# Kadison's theorem and the Bloch ball of a silicon spin qubit

**Lecturer:** Take a complex Hilbert space of finite dimension $d\ge2$. A state is a positive operator $\rho$ of unit trace, and it is pure if its rank is one. A *symmetry* is a bijection $\Phi$ of the set of states that preserves mixtures:

$$\Phi\big(p\rho+(1-p)\tau\big)=p\,\Phi(\rho)+(1-p)\,\Phi(\tau),\qquad 0\le p\le1. \tag{1}$$

We shall prove that $\Phi(\rho)=U\rho U^\dagger$ with $U$ unitary or antiunitary. In both cases $U^\dagger$ stands for $U^{-1}$.

## Problem 1: Rank

**Lecturer:** Show that a symmetry preserves the rank of every state.

### Solution

**Student:** Rank counts nonzero eigenvalues, and equation (1) says nothing about eigenvalues. Why should it survive?

**Lecturer:** Because it can be read off from mixtures. Call $\tau$ a component of $\rho$ if $\rho=p\tau+(1-p)\chi$ for some state $\chi$ and some $0<p<1$. If $\rho v=0$, positivity forces $\langle v|\tau|v\rangle=0$ and hence $\tau v=0$. So the support of $\tau$, meaning its range, lies within the support of $\rho$.

**Student:** That is one direction. A state on the support might still fail to be a component.

**Lecturer:** Let $P$ project on the support of $\rho$, and let $\lambda$ be its smallest nonzero eigenvalue. A state $\tau$ on that support obeys $\tau\le P$, so $\rho\ge\lambda P\ge\lambda\tau$. With $p=\lambda/2$, the operator $\chi=(\rho-p\tau)/(1-p)$ is positive and has unit trace. The components of $\rho$ are therefore all the states on its support.

For rank $k$ they form a convex set of dimension $k^2-1$: a Hermitian $k\times k$ matrix has $k^2$ real parameters, the trace fixes one, and all unit-trace Hermitian matrices near $P/k$ are positive.

Applying $\Phi^{-1}$ to (1) shows that $\Phi^{-1}$ preserves mixtures too. Thus $\Phi$ maps the components of $\rho$ bijectively onto those of $\Phi(\rho)$. A mixture-preserving bijection between convex sets extends to an invertible affine map between the affine spaces they span. It preserves the dimension $k^2-1$, and with it $k$.

For $k=1$, pure states go bijectively onto pure states. For $k=2$, the states on any two-dimensional subspace go bijectively onto the states on a two-dimensional subspace.

## Problem 2: Bloch balls

**Lecturer:** Show that $\Phi$ preserves the transition probability $|\langle\psi|\psi'\rangle|^2$ between any two pure states.

### Solution

**Lecturer:** The two vectors lie in a two-dimensional subspace. Choose orthonormal bases in it and in its image subspace, and use the Pauli matrices to write

$$\rho=\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma),\qquad \operatorname{tr}(\rho\rho')=\tfrac12(1+\mathbf r\cdot\mathbf r'). \tag{2}$$

The eigenvalues of $\rho$ are $(1\pm|\mathbf r|)/2$. The states fill the Bloch ball $|\mathbf r|\le1$, and the pure states form its surface. By Problem 1, $\Phi$ acts as $\mathbf r\mapsto M\mathbf r+\mathbf c$ with a real invertible matrix $M$.

**Student:** An affine map can shear and shift. It need not preserve a scalar product.

**Lecturer:** This one keeps the surface on the surface. For every unit vector $\mathbf n$, the images of $\mathbf n$ and $-\mathbf n$ both have unit length, so

$$0=|M\mathbf n+\mathbf c|^2-|-M\mathbf n+\mathbf c|^2=4\,\mathbf c\cdot M\mathbf n .$$

Since $M$ is invertible, the vectors $M\mathbf n$ span all three dimensions, and $\mathbf c=0$. Then $|M\mathbf n|=1$ for every unit vector, which means $M^{\mathsf T}M=\mathbb 1$. The map is an isometry of Bloch balls. By (2) it preserves $\operatorname{tr}(\rho\rho')$, and for pure states this trace is $|\langle\psi|\psi'\rangle|^2$.

## Problem 3: Kadison's theorem

**Lecturer:** Find all symmetries. You may use Wigner's theorem: for $d\ge2$, a bijection of the pure states that preserves transition probabilities has the form $|\psi\rangle\langle\psi|\mapsto U|\psi\rangle\langle\psi|U^\dagger$, with $U$ unitary or antiunitary and unique up to a phase.

### Solution

**Student:** Problems 1 and 2 supply Wigner's premises, so I have $U$ on the pure states. But a mixed state has many decompositions into pure ones, and they might give different answers.

**Lecturer:** Take any of them, $\rho=\sum_i p_i|\psi_i\rangle\langle\psi_i|$. Repeated use of (1) gives $\Phi(\rho)=\sum_i p_i\,U|\psi_i\rangle\langle\psi_i|U^\dagger$. The weights are real, so they pass through $U$ even when it is antilinear:

$$\boxed{\Phi(\rho)=U\rho U^\dagger,\qquad U\ \text{unitary or antiunitary}.} \tag{3}$$

The decomposition has dropped out. Conversely, every map (3) preserves positivity, trace and mixtures, and conjugation by $U^\dagger$ inverts it. This is Kadison's theorem.

## Problem 4: The two kinds of qubit symmetry

**Lecturer:** For $d=2$, with one basis for input and output, decide which orthogonal matrices $M$ belong to unitary $U$ and which to antiunitary $U$.

### Solution

**Student:** Up to a phase, a unitary is $U=\cos(\theta/2)\,\mathbb 1-i\sin(\theta/2)\,\mathbf u\cdot\boldsymbol\sigma$ with a unit vector $\mathbf u$. The rule $\sigma_i\sigma_j=\delta_{ij}\mathbb 1+i\sum_k\epsilon_{ijk}\sigma_k$ gives

$$M\mathbf r=\mathbf r\cos\theta+(\mathbf u\times\mathbf r)\sin\theta+\mathbf u\,(\mathbf u\cdot\mathbf r)(1-\cos\theta). \tag{4}$$

This is the right-handed rotation by $\theta$ about $\mathbf u$, with $\det M=1$ and $\operatorname{tr}M=1+2\cos\theta$. That yields every rotation, but no reflection.

**Lecturer:** Let $K$ be complex conjugation in the chosen basis. Every antiunitary is $U=VK$, where $V=UK$ is unitary. For Hermitian $\rho$ we have $K\rho K=\rho^{\mathsf T}$. Transposition reverses $\sigma_y$ and keeps $\sigma_x$ and $\sigma_z$, so its matrix is $\operatorname{diag}(1,-1,1)$. Following it by all rotations gives all orthogonal matrices with $\det M=-1$.

Define time reversal of a spin $1/2$ by $\Theta=-i\sigma_yK$. Its unitary factor is the rotation by $\pi$ about $y$, so

$$M_\Theta=\operatorname{diag}(-1,1,-1)\operatorname{diag}(1,-1,1)=-\mathbb 1 .$$

It sends every Bloch vector to its opposite.

## Problem 5: Complete positivity

**Lecturer:** The states span all operators, so a symmetry has a unique complex-linear extension. A linear map is *completely positive* if $\Phi\otimes\mathrm{id}$ keeps positive operators positive for a partner system of any finite dimension. Decide which symmetries have this property, for general $d$.

### Solution

**Student:** In the unitary case, a positive joint operator $W$ becomes $(U\otimes\mathbb 1)W(U\otimes\mathbb 1)^\dagger$, which is positive. But an antiunitary is antilinear. How can its extension be linear?

**Lecturer:** On states it acts as $\rho\mapsto V\rho^{\mathsf T}V^\dagger$, so the linear extension is $A\mapsto VA^{\mathsf T}V^\dagger$. Take a partner of dimension $d$ and the entangled vector $|\Omega\rangle=d^{-1/2}\sum_j|j\rangle\otimes|j\rangle$. Transposing the first factor gives

$$|\Omega\rangle\langle\Omega|=\frac1d\sum_{j,k}|j\rangle\langle k|\otimes|j\rangle\langle k|\;\longmapsto\;\frac1d\sum_{j,k}|k\rangle\langle j|\otimes|j\rangle\langle k| .$$

The last sum is the operator that swaps the two factors. On the antisymmetric vector $|1\rangle\otimes|2\rangle-|2\rangle\otimes|1\rangle$, the result therefore has the eigenvalue $-1/d$. Conjugation by $V\otimes\mathbb 1$ leaves the eigenvalues unchanged. No antiunitary symmetry is completely positive, and the completely positive symmetries are the unitary ones.

**Student:** Then time reversal cannot be a symmetry of two entangled spins.

**Lecturer:** Reversing both spins is conjugation by an antiunitary on the joint space, and Problem 3 makes that a symmetry. The negative eigenvalue arises from reversing one spin while leaving its partner untouched.

## Problem 6: Approaching time reversal

**Lecturer:** A completely positive, trace-preserving qubit map $\Psi$ acts as $\mathbf r\mapsto M\mathbf r+\mathbf c$, and it need not be a bijection. Feed it a pure state $\mathbf n$ drawn uniformly from the sphere. Find the largest mean probability $\bar F$ that a measurement along $\mathbf n$ finds the output in the opposite state $-\mathbf n$.

### Solution

**Student:** By (2), the probability is $\tfrac12[1-\mathbf n\cdot(M\mathbf n+\mathbf c)]$. The sphere averages are $\langle n_i\rangle=0$ and $\langle n_in_j\rangle=\delta_{ij}/3$, so

$$\bar F=\frac12-\frac{\operatorname{tr}M}{6}. \tag{5}$$

Time reversal would give $\bar F=1$. You have excluded that map, but why can't I come arbitrarily close?

**Lecturer:** Apply $\Psi$ to one spin of a singlet, whose projector is

$$S=\tfrac14\Big(\mathbb 1\otimes\mathbb 1-\sum_j\sigma_j\otimes\sigma_j\Big).$$

Since $\Psi(\mathbb 1)=\mathbb 1+\mathbf c\cdot\boldsymbol\sigma$ and $\Psi(\sigma_j)=\sum_iM_{ij}\sigma_i$, the output is

$$W=\tfrac14\Big[(\mathbb 1+\mathbf c\cdot\boldsymbol\sigma)\otimes\mathbb 1-\sum_{i,j}M_{ij}\,\sigma_i\otimes\sigma_j\Big].$$

In the singlet, $\sigma_i\otimes\mathbb 1$ has mean zero and $\sigma_i\otimes\sigma_j$ has mean $-\delta_{ij}$. Complete positivity then requires

$$\operatorname{tr}(SW)=\frac{1+\operatorname{tr}M}{4}\ge0,\qquad\text{hence}\qquad \bar F\le\frac23 . \tag{6}$$

Any rotation by $\pi$ has $\operatorname{tr}M=-1$ and reaches the bound. Time reversal has $\operatorname{tr}M=-3$ and would assign the singlet the probability $-1/2$, the negative eigenvalue of Problem 5 for $d=2$.

## Problem 7: A silicon spin qubit

**Lecturer:** Model an electron spin in a silicon quantum dot as a two-level system with

$$H=\tfrac12\hbar(\omega+\delta)\,\sigma_z,\qquad \omega=\frac{g\mu_BB}{\hbar},$$

where $\mu_B$ is the Bohr magneton. The field along $z$ is $B=$ 0.5 T, and we assume $g=$ 2. The offset $\delta$ is constant within each run and independent of the input state. From run to run it is Gaussian, with zero mean and standard deviation $s$; we assume $s/2\pi=$ 0.4 MHz.

Classify three operations of this model: (a) one run of duration $t=$ 500 ns; (b) the average over such runs; (c) an echo, made of a wait $t$, an instantaneous rotation by $\pi$ about $x$, and a second wait $t$. Can any pulse sequence perform time reversal?

### Solution

**Student:** In (a), $U=\exp[-i(\omega+\delta)t\,\sigma_z/2]$. By (4) the ball turns about $z$ through the angle $(\omega+\delta)t$, and I write its matrix as $R_z((\omega+\delta)t)$. This is a unitary symmetry. For $\delta=0$ the precession frequency is $\omega/2\pi=$ 14.0 GHz, and $+x$ turns into $+y$ after $\pi/2\omega=$ 17.9 ps.

In (b), the Gaussian averages are $\langle\sin\delta t\rangle=0$ and $\langle\cos\delta t\rangle=\eta$, so

$$\bar M=R_z(\omega t)\operatorname{diag}(\eta,\eta,1),\qquad \eta=e^{-s^2t^2/2}.$$

Here $\eta=$ 0.454. This map preserves mixtures and its matrix is invertible, yet it takes a pure state on the equator to one with $\operatorname{tr}\rho^2=(1+\eta^2)/2=$ 0.603. Doesn't that contradict Kadison's theorem?

**Lecturer:** The map is one-to-one, but it is not onto. Its image is an ellipsoid within the ball. To reach a pure state on the equator you would need an input vector of length $1/\eta=$ 2.20. The corresponding operator has the eigenvalue $(1-1/\eta)/2=$ −0.601 and is not a state. The average is a mixture of unitary conjugations and thus completely positive, but it is no symmetry.

**Student:** Then (c) troubles me. The pulse has the matrix $X=\operatorname{diag}(1,-1,-1)$, and $XR_z(\varphi)=R_z(-\varphi)X$. For every angle $\varphi$,

$$R_z(\varphi)\,X\,R_z(\varphi)=X .$$

The offset cancels in every run, and the full ball is restored. Haven't I inverted the map of (b)?

**Lecturer:** You used the same $\delta$ in both waits and averaged afterwards, so the second half does not act on the averaged state alone. With independent offsets in the two waits you would get $\bar MX\bar M=\operatorname{diag}(\eta^2,-\eta^2,-1)$, and the equator would shrink to the radius 0.206.

**Student:** Still, the echo unwinds the precession. Isn't that time reversal?

**Lecturer:** Its determinant is $+1$, so it is the unitary symmetry with $U=-i\sigma_x$. It leaves a spin along $+x$ where it is, whereas $\Theta$ sends that spin to $-x$. With $\operatorname{tr}X=-1$, equation (5) gives $\bar F=2/3$. The four maps compare as follows.

| Map | Bloch matrix | Determinant | Symmetry | Completely positive |
|---|---|---|---|---|
| One run | $R_z((\omega+\delta)t)$ | $1$ | unitary | yes |
| Average over runs | $\bar M$ | 0.206 | no | yes |
| Echo | $X$ | $1$ | unitary | yes |
| Time reversal | $-\mathbb 1$ | $-1$ | antiunitary | no |

Every sequence of unitary pulses and waits, averaged over $\delta$, is a mixture of unitary conjugations and is completely positive. If it maps the qubit's Bloch ball bijectively onto itself, Problems 3 to 5 make it a rotation. Whether it does or not, (6) limits its mean probability of reversing the spin to $2/3$, so no such sequence performs time reversal.

Compared with time reversal, which has $\bar F=1$, the three operations of the model all fall short, as the plot of (5) over one turn of the precession angle $\varphi$ shows. One run, with $\varphi=(\omega+\delta)t$, touches the bound $2/3$ only at $\varphi=\pi$, while the echo lies on it at every angle. The average over runs, with $\varphi=\omega t$ and $\eta$ held at its value 0.454 for $t=$ 500 ns, reaches only $(1+\eta)/3=$ 0.485.

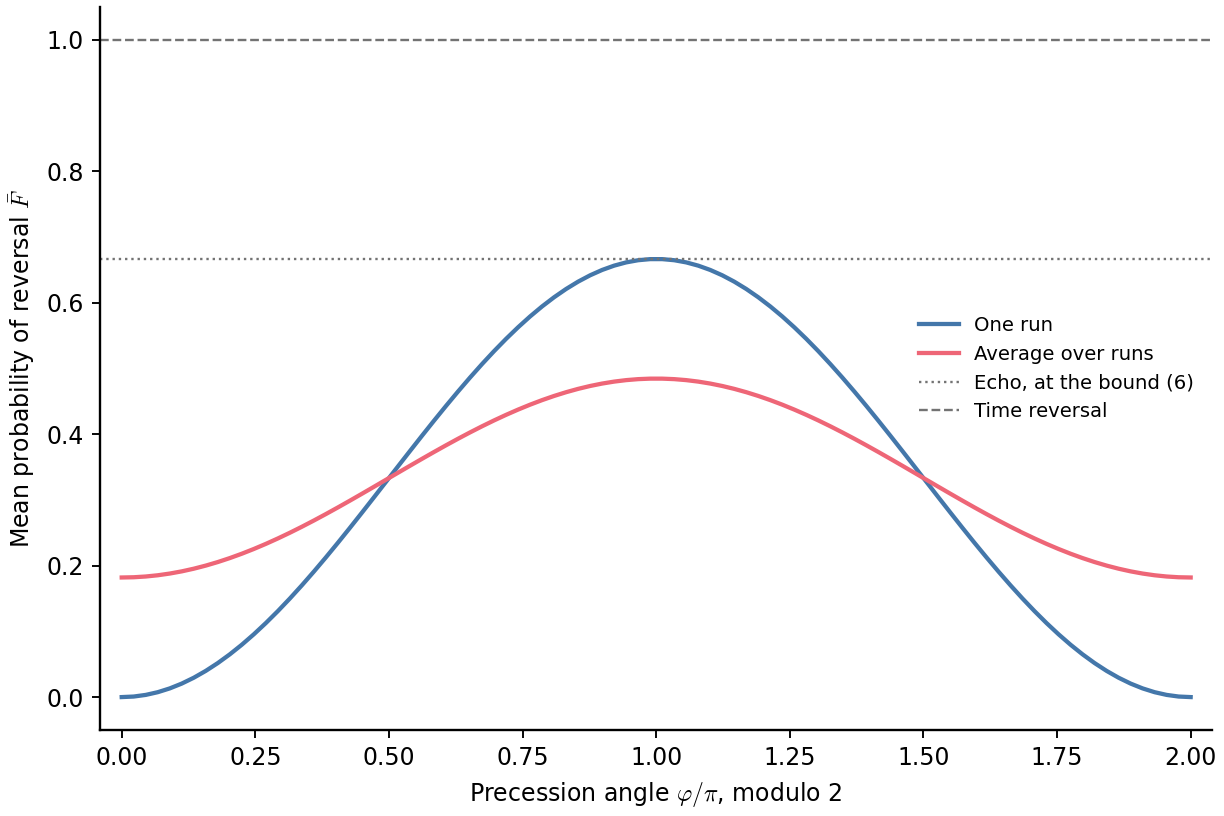

